# Polarisation drift and the transverse permittivity: one ion, one electron

## 1. The model

A uniform plasma contains, per unit volume, $n$ ions of charge $+e$ and mass $M$ and $n$ electrons of charge $-e$ and mass $m$. We use SI units and these premises:

- The magnetic field $B\hat{\mathbf z}$, with $B>0$, is uniform and constant. The magnetic field of the fluctuation is left out.
- The electric field $E(t)\hat{\mathbf x}$, with $E=E_0\cos\omega t$, is uniform. It is the total macroscopic field, including that of the plasma's own charges.
- The motion is non-relativistic and, until Section 7, collisionless.
- Any free gyration has random phases, so it averages to zero within each species.

All particles of a species feel the same field, so one ion and one electron represent the plasma. For species $s$, with charge $q_s$ and mass $m_s$, define the signed cyclotron frequency and a frequency ratio:

$$\Omega_s=\frac{q_sB}{m_s},\qquad u_s=\frac{\omega}{|\Omega_s|}<1 .$$

Motion along $z$ decouples, and the Lorentz force gives

$$\dot v_x=\frac{q_s}{m_s}E+\Omega_sv_y,\qquad \dot v_y=-\Omega_sv_x . \tag{1}$$

The transverse relative permittivity $\varepsilon_\perp$ is defined by $P_x=\varepsilon_0(\varepsilon_\perp-1)E$, where the polarisation $P_x$ carries the current density $j_x=\dot P_x$.

## 2. One oscillator per species

> **Predict.** If $E$ were constant, would a particle travel indefinitely along $x$? Try integrating the second equation of (1).

That equation says that $v_y+\Omega_sx$ is conserved. Write the constant as $\Omega_sX$ and let $\xi=x-X$. Then $v_y=-\Omega_s\xi$, and the first equation becomes

$$\ddot\xi+\Omega_s^2\,\xi=\frac{q_s}{m_s}E . \tag{2}$$

The motion along $x$ is bounded. Each species is a single driven oscillator with spring constant $m_s\Omega_s^2=q_s^2B^2/m_s$, and a constant field shifts its equilibrium position.

The homogeneous solutions of (2) are the free gyrations, which drop out of the average. Inserting $\xi\propto\cos\omega t$ gives the driven part:

$$\xi_s=\frac{m_s}{q_sB^2}\,\frac{E}{1-u_s^2}. \tag{3}$$

The velocities follow from $v_x=\dot\xi$ and $v_y=-\Omega_s\xi$:

$$v_{x,s}=\frac{m_s}{q_sB^2}\,\frac{\dot E}{1-u_s^2},\qquad v_{y,s}=-\frac{E}{B}\,\frac{1}{1-u_s^2}. \tag{4}$$

For $u_s\to0$, $v_y$ becomes the $\mathbf E\times\mathbf B$ drift, $-E/B$. The velocity along the electric field becomes the **polarisation drift**, $m_s\dot E/(q_sB^2)$, which is the motion of the oscillator's equilibrium position as $E$ changes.

## 3. From displacement to permittivity

> **Predict.** Which particle acquires the larger dipole moment, the light electron or the heavy ion? Do the two moments add or cancel?

The spring constant is inversely proportional to the mass, so the ion moves farther. The two particles move in opposite directions and carry opposite charges, so their moments add. By (3), each contributes $q_s\xi_s=m_sE/[B^2(1-u_s^2)]$.

Multiplying by $n$ and summing gives the closed-form solution of the model:

$$\varepsilon_\perp(\omega)=1+\frac{\chi_i}{1-u_i^2}+\frac{\chi_e}{1-u_e^2},\qquad \chi_i=\frac{nM}{\varepsilon_0B^2},\quad \chi_e=\frac{nm}{\varepsilon_0B^2}. \tag{5}$$

Since $u_e=(m/M)u_i$, the single condition $\omega\ll\Omega_i$ makes both ratios small. In that limit

$$\boxed{\varepsilon_\perp\to1+\frac{nM}{\varepsilon_0B^2}\left(1+\frac mM\right)} \tag{6}$$

The electron contribution is smaller than the ion contribution by the factor $m/M$.

> **Predict.** A polarised medium stores energy. Where is that energy here?

As the field rises slowly from zero to $E_0$, the work done on one particle is

$$\int q_sE\,d\xi_s=\frac{m_s}{B^2}\int_0^{E_0}E\,dE=\frac12m_s\left(\frac{E_0}{B}\right)^2 .$$

This is the kinetic energy of the $\mathbf E\times\mathbf B$ drift. Both species drift at the same speed, so they store energy in proportion to their masses, which accounts for the factor $m/M$.

## 4. The current along y

> **Predict.** By (4), the amplitude of $v_y$ exceeds that of $v_x$ by the factor $1/u_s$. Is the current along $y$ therefore the larger one?

It is the smaller one, because the $\mathbf E\times\mathbf B$ currents of ions and electrons cancel in the low-frequency limit. Summing $nq_sv_s$ with (4) gives

$$j_x=-\frac{neE_0}{B}\left[\frac{u_i}{1-u_i^2}+\frac{u_e}{1-u_e^2}\right]\sin\omega t,$$

$$j_y=-\frac{neE_0}{B}\left[\frac{1}{1-u_i^2}-\frac{1}{1-u_e^2}\right]\cos\omega t .$$

Over a common denominator, the two brackets have numerators $(u_i+u_e)(1-u_iu_e)$ and $u_i^2-u_e^2$. The ratio of the current amplitudes is therefore

$$r=\frac{|j_y|_{\max}}{|j_x|_{\max}}=\frac{u_i-u_e}{1-u_iu_e}. \tag{7}$$

This ratio vanishes as $\omega\to0$. By rotational symmetry about $\mathbf B$, the single number (6) then describes the response to a field in any transverse direction.

## 5. A nitrogen plasma in numbers

Take a density of 10¹⁷ m⁻³, a magnetic field of 0.1 T and a fluctuation frequency of 5 kHz. We assume that all ions are $\mathrm{N_2^+}$, of mass 28 amu, and we assume a field amplitude of 10 V/m.

| Quantity | Ion | Electron |
|---|---|---|
| Cyclotron frequency | 54.8 kHz | 2.80 GHz |
| Frequency ratio $u_s$ | 0.0912 | 1.79 × 10⁻⁶ |
| Displacement amplitude from (3) | 0.293 mm | 5.69 nm |
| Susceptibility $\chi_s$ | 5.25 × 10⁴ | 1.03 |

The ratio of the two susceptibilities is $m/M$, which equals 1.96 × 10⁻⁵.

> **Predict.** The ion formula $1+\chi_i$ omits both the electrons and the finite frequency. Which omission matters more here?

| Expression | $\varepsilon_\perp$ |
|---|---|
| Ion formula, $1+\chi_i$ | 52513 |
| Low-frequency limit with electrons, (6) | 52514 |
| Full model, (5) | 52954 |

The finite frequency matters more. It adds 440 to the permittivity, while the electrons add 1.03. The full result exceeds (6) by 0.838 %.

The current ratio (7) is 9.12 %. It is larger than that excess because it is of first order in $u_i$, whereas the correction to (6) is of second order.

The frequency $\omega/2\pi$ is varied in the figure, with the density held at 10¹⁷ m⁻³ and the magnetic field at 0.1 T. On logarithmic axes the current ratio $r$ rises with slope 1, while the fractional excess of (5) over (6) rises with slope 2 and steepens as the ion cyclotron frequency of 54.8 kHz is approached. The excess crosses the constant electron share of (6) at $u_i\approx\sqrt{m/M}$, or 0.24 kHz, so only below this frequency are the electrons the larger omission in the ion formula.

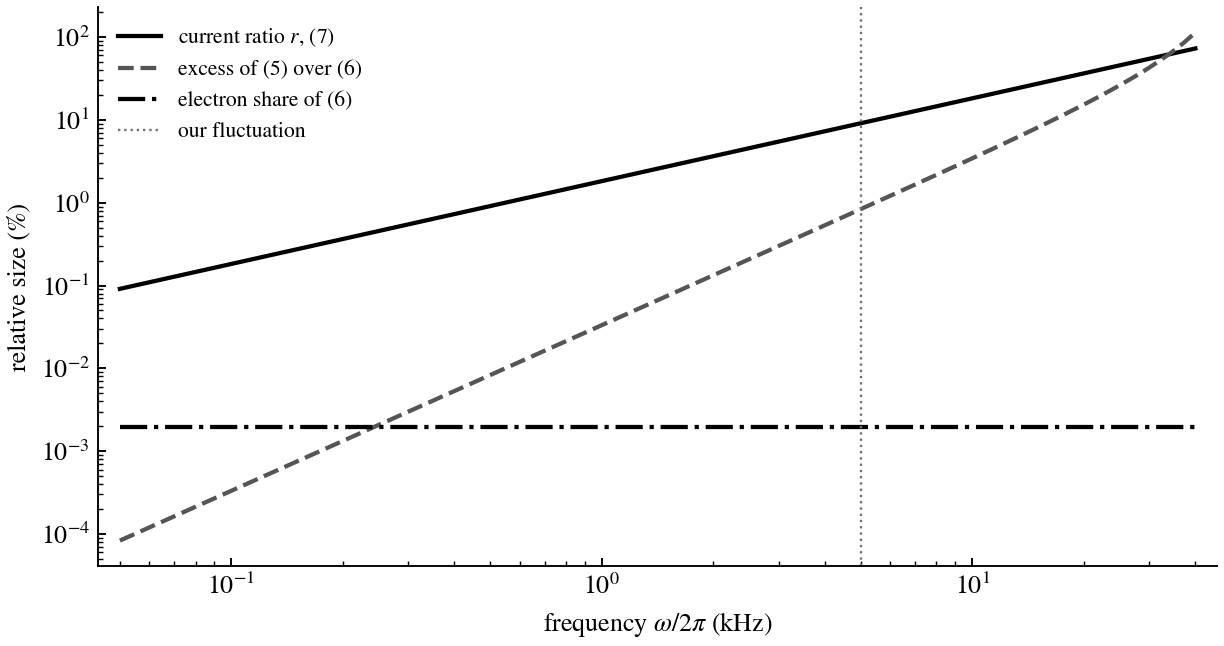

## 6. Comparison with the general statement

> **Predict.** With several ion species of different charges and masses, which property of the plasma replaces $n(M+m)$?

Under the premises of Section 1, each species obeys its own equation (2). With densities $n_s$ and plasma frequencies defined by $\omega_{ps}^2=n_sq_s^2/(\varepsilon_0m_s)$, the dipole moments add to

$$\varepsilon_\perp=1+\sum_s\frac{\omega_{ps}^2}{\Omega_s^2-\omega^2}\;\xrightarrow{\;\omega\to0\;}\;1+\frac{\rho}{\varepsilon_0B^2},\qquad \rho=\sum_sn_sm_s . \tag{8}$$

The charges cancel in $\omega_{ps}^2/\Omega_s^2$, leaving the mass density $\rho$. The $\mathbf E\times\mathbf B$ currents cancel when the plasma is neutral, $\sum_sn_sq_s=0$. The two-particle result (6) is the case $\rho=n(M+m)$ of this general statement.

Every term in the sum is positive and exceeds its low-frequency limit by the fraction $u_s^2/(1-u_s^2)$. The species with the lowest cyclotron frequency therefore bounds the fractional excess of $\varepsilon_\perp$ over its limit. That excess stays below a tolerance $\delta$ if this species has $u_s<\sqrt{\delta/(1+\delta)}$. For the nitrogen model and a tolerance of 1 %, the condition holds up to 5.46 kHz, which includes our fluctuation.

## 7. How weak must collisions be?

> **Predict.** Add a drag force $-m_s\nu\mathbf v$. Is $\nu\ll|\Omega_s|$ enough to keep the permittivity nearly real?

Use complex amplitudes proportional to $e^{-i\omega t}$ and write $p=\nu-i\omega$. Equations (1) become $pv_x=q_sE/m_s+\Omega_sv_y$ and $pv_y=-\Omega_sv_x$, so

$$v_x=\frac{q_sE}{m_s}\,\frac{p}{p^2+\Omega_s^2}.$$

With $j_x=-i\omega P_x$, the species contributes to $\varepsilon_\perp$ the amount

$$\chi_s\,\frac{1+i\nu/\omega}{1+p^2/\Omega_s^2}. \tag{9}$$

For $|p|\ll|\Omega_s|$ this reduces to $\chi_s(1+i\nu/\omega)$. The dissipative part relative to the real part is $\nu/\omega$, so $\nu\ll|\Omega_s|$ is not enough. With ion drag included, the real permittivity (6) requires $\nu\ll\omega\ll\Omega_i$. For our fluctuation, the ion drag rate must be far below 3.14 × 10⁴ s⁻¹.